# When two ions hit the same cell: double hits and the overdispersion of bit-error counts

A memory is written with a known pattern, exposed to xenon ions, and read once. Each ion event inverts a cluster of $m$ cells. If the events are Poisson with expected number $n$, and the cluster sizes are independent draws from one distribution with finite $E[m^2]$, the total number $B$ of inversions obeys

$$\frac{\operatorname{Var}B}{E[B]}=\frac{E[m^2]}{E[m]},\qquad \frac{\sqrt{\operatorname{Var}B}}{E[B]}=\sqrt{\frac{E[m^2]}{n\,E[m]^2}} .$$

The readout, however, delivers the number $D$ of wrong bits. Setting $D=B$ assumes that no cell is inverted twice between writing and reading. This guide drops that assumption and derives the first correction. At each "Predict", cover the lines below and commit to an answer.

## 1. The model

- The $M$ cells form a ring. An event inverts a run of $m$ neighbouring cells, with a uniformly distributed starting cell.
- The run length is geometric: $P(m)=(1-q)\,q^{m-1}$ for $m=1,2,\dots$, with $0\le q<1$.
- Every hit inverts the stored bit, whatever its present state.
- The ring is long: $M\to\infty$ at fixed $q$ and fixed $\lambda$, where

$$\mu=E[m]=\frac{1}{1-q},\qquad \lambda=\frac{n\mu}{M}$$

is the expected number of hits per cell. The expected number of runs longer than $M/2$ is $nq^{M/2}$ for even $M$. It tends to zero in this limit, so runs that reach around the ring drop out.

For the numbers, take a model memory with an assumed $M$ = 10⁶ cells, an assumed $q$ = 0.6, and an exposure with $n$ = 2 × 10⁴ expected events. Then $\mu$ = 2.50 and $\lambda$ = 0.0500. All numerical results below belong to this model.

## 2. Where the assumption enters

Let $N$ be the number of events. Given $N$, the sum $B=m_1+\dots+m_N$ has mean $N\mu$ and variance $N\operatorname{Var}m$. The law of total variance gives

$$\operatorname{Var}B=E[N]\operatorname{Var}m+\mu^2\operatorname{Var}N=n\left(\operatorname{Var}m+\mu^2\right)=nE[m^2].$$

The Poisson property entered through $\operatorname{Var}N=n$. For the geometric law $E[m^2]=(1+q)/(1-q)^2$, so

$$F_0=\frac{E[m^2]}{E[m]}=\frac{1+q}{1-q},$$

which is 4 here.

**Predict.** Which step fails if two runs overlap?

The variance of $B$ stands: it counts inversions, and overlap does not change their number. What fails is the replacement of $D$ by $B$. Let $K_i$ be the number of hits on cell $i$. Then

$$B=\sum_i K_i,\qquad D=\sum_i X_i,\qquad X_i=\frac{1-s_i}{2},\qquad s_i=(-1)^{K_i}.$$

A cell hit once adds 1 to both sums. A cell hit twice adds 2 to $B$ and 0 to $D$.

## 3. The mean number of wrong bits

Marking each event by whether it covers cell $i$ thins the Poisson process, so $K_i$ is Poisson with mean $\lambda$. Its generating function is $E[z^{K_i}]=e^{\lambda(z-1)}$.

**Predict.** Which value of $z$ gives the mean of $s_i$?

The value $z=-1$ gives $E[s_i]=e^{-2\lambda}$, and therefore

$$E[D]=\frac M2\left(1-e^{-2\lambda}\right)=n\mu\left(1-\lambda+O(\lambda^2)\right).$$

To first order, the fraction of the count lost to double hits is $\lambda$. It depends on the cluster sizes through their mean alone.

## 4. The variance: two cells at a time

The variance of $D$ is the sum of the covariances of all pairs $X_i,X_j$, including $i=j$. Consider two cells a distance $d$ apart. Let $c_d$ be the expected number of events that cover both.

**Predict.** Does an event that covers both cells change the product $s_is_j$?

It does not: both signs change, and the product stays. The product changes sign with each event that covers exactly one of the two. Such events are Poisson with mean $2(\lambda-c_d)$, so

$$E[s_is_j]=e^{-4(\lambda-c_d)},\qquad \operatorname{Cov}(X_i,X_j)=\frac14e^{-4\lambda}\left(e^{4c_d}-1\right).$$

The factor $1/4$ comes from the two factors $1/2$ in $X_i$ and $X_j$.

Next comes $c_d$. A run of length $m>d$ covers both cells from $m-d$ starting positions. With $r=m-d$,

$$c_d=\frac nM\sum_{r=1}^{\infty}r(1-q)q^{r+d-1}=\frac nM\,\frac{q^d}{1-q}=\lambda q^d .$$

For $d=0$ this returns $c_0=\lambda$, as it must. Summing over neighbours on both sides,

$$\frac{\operatorname{Var}D}{M}=\frac14e^{-4\lambda}\sum_{d=-\infty}^{\infty}\left(e^{4\lambda q^{|d|}}-1\right).$$

This holds to all orders in $\lambda$ within the model.

## 5. The first correction

Expand the bracket to second order in $\lambda$. Two geometric sums appear:

$$\sum_d q^{|d|}=\frac{1+q}{1-q}=F_0,\qquad \sum_d q^{2|d|}=\frac{1+q^2}{1-q^2}\equiv S .$$

The first sum reproduces the variance-to-mean ratio of Section 2. Together with $e^{-4\lambda}=1-4\lambda+\dots$ they give

$$\frac{\operatorname{Var}D}{M}=\lambda F_0+\lambda^2(2S-4F_0)+O(\lambda^3).$$

**Predict.** The mean per cell is $\lambda(1-\lambda)$ to this order. What happens to the coefficient $-4F_0$ when you divide by it?

Dividing by $1-\lambda$ adds $\lambda F_0$ to the ratio, so $-4F_0$ becomes $-3F_0$:

$$\frac{\operatorname{Var}D}{E[D]}=F_0+\lambda(2S-3F_0)+O(\lambda^2).$$

Over the common denominator $1-q^2$, where $F_0=(1+q)^2/(1-q^2)$, this becomes

$$\boxed{\frac{\operatorname{Var}D}{E[D]}=\frac{1+q}{1-q}-\lambda\,\frac{1+6q+q^2}{1-q^2}+O(\lambda^2)}$$

Relative to $F_0$, the correction is

$$-\lambda\left[1+\frac{4q}{(1+q)^2}\right].$$

Because $(1+q)^2-4q=(1-q)^2>0$, the bracket lies between 1 and 2. Double hits lower the variance-to-mean ratio by a fraction $\lambda$ for single-cell events, and by a fraction approaching $2\lambda$ for long runs.

**Check at $q=0$.** Every event now inverts one cell, and the cells are independent. With $p=(1-e^{-2\lambda})/2$ the count is binomial, and its variance-to-mean ratio is $1-p=1-\lambda+O(\lambda^2)$. The boxed formula gives the same.

In the xenon-ion model, the first correction is −0.388. It takes the ratio from 4 to 3.61, a reduction of 9.69 %. The sum of Section 4, taken to all orders, gives 3.63.

The variance-to-mean ratio $\operatorname{Var}D/E[D]$ is plotted against $\lambda$ at fixed $q$ = 0.6, with the first correction and to all orders. Both curves start near $F_0$ and fall. They are close together at the exposure used here, but at larger $\lambda$ the straight line of the first correction drops clearly below the full result.

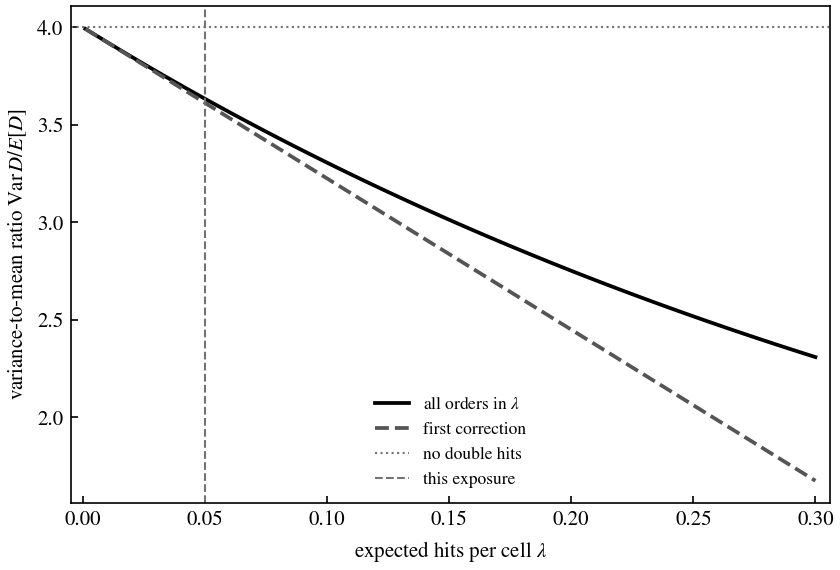

## 6. What happens to the relative standard error

**Predict.** The variance-to-mean ratio falls, and so does the mean. Does the relative spread of $D$ rise or fall?

Divide the variance by the square of the mean:

$$\frac{\operatorname{Var}D}{E[D]^2}=\frac{1}{n\mu}\left[F_0+2\lambda(S-F_0)\right]=\frac{1}{n\mu}\left[F_0-\frac{4\lambda q}{1-q^2}\right],$$

up to terms of order $\lambda^2$ in the brackets. Write $\varepsilon_0=\sqrt{F_0/(n\mu)}$ for the relative standard error without double hits. Taking the square root,

$$\frac{\sqrt{\operatorname{Var}D}}{E[D]}=\varepsilon_0\left[1-\frac{2\lambda q}{(1+q)^2}+O(\lambda^2)\right].$$

The relative spread falls for $q>0$. This does not mean that the events are better known, because $D$ also responds less strongly to a change in $n$. To estimate $n$ with $\mu$ known, invert the mean:

$$\hat n=-\frac{M}{2\mu}\ln\left(1-\frac{2D}{M}\right),\qquad D<\frac M2 .$$

To first order in the fluctuation of $D$, the error of $\hat n$ is the error of $D$ divided by $dE[D]/dn=\mu e^{-2\lambda}$. Hence

$$\frac{\sqrt{\operatorname{Var}\hat n}}{n}=\frac{e^{2\lambda}\sqrt{\operatorname{Var}D}}{n\mu}=\varepsilon_0\left[1+\lambda\,\frac{1+q^2}{(1+q)^2}+O(\lambda^2)\right].$$

The factor $e^{2\lambda}$ cancels the $e^{-4\lambda}$ in the variance, and the sum $S$ remains. The statistical error of the event number therefore rises.

| Quantity | No double hits | First correction included | All orders in $\lambda$ |
|---|---|---|---|
| $E[D]/(n\mu)$ | 1 | 0.950 | 0.952 |
| $\operatorname{Var}D/E[D]$ | 4 | 3.61 | 3.63 |
| Relative spread of $D$, in % | 0.894 | 0.873 | 0.874 |
| Relative standard error of $\hat n$, in % | 0.894 | 0.918 | 0.919 |

The last row uses first-order error propagation in all three columns.

## 7. Bias against scatter

**Predict.** Suppose the uncorrected estimate $D/\mu$ is used for $n$. Which is larger in this exposure: its bias or its statistical error?

To leading order, the relative bias is $-\lambda$ and the relative statistical error is $\varepsilon_0$. Here they are −5 % and 0.894 %. The bias is larger in magnitude, so the error bar $\varepsilon_0$ alone understates the uncertainty of the uncorrected estimate.

The two have equal magnitude when $\lambda=\sqrt{F_0/(M\lambda)}$, that is, at

$$\lambda_*=\left(\frac{F_0}{M}\right)^{1/3},\qquad n_*=\frac{M\lambda_*}{\mu}.$$

For the model memory, $\lambda_*$ = 0.0159 and $n_*$ = 6350 events. Beyond $n_*$ the leading-order bias grows in proportion to $n$, while the statistical error falls as $n^{-1/2}$.

## 8. Try it: several readouts

Split the exposure into $r$ equal parts. After each part, read the memory and restore the pattern. Add the $r$ counts.

**Predict.** What replaces $\lambda$ in the corrections to the mean and to the variance-to-mean ratio?

Each part has $n/r$ expected events and $\lambda/r$ expected hits per cell. The parts are independent, so their means add and their variances add. The ratio for the total equals the ratio for one part:

$$\frac{E[D_{\rm tot}]}{n\mu}=1-\frac{\lambda}{r}+\dots,\qquad \frac{\operatorname{Var}D_{\rm tot}}{E[D_{\rm tot}]}=F_0-\frac{\lambda}{r}\,\frac{1+6q+q^2}{1-q^2}+\dots$$

Both first corrections shrink by the factor $r$, while $\varepsilon_0$ stays the same because the total $n$ is unchanged. The leading-order bias drops below $\varepsilon_0$ when $r>\lambda/\varepsilon_0$. In this exposure the smallest such whole number is $r$ = 6.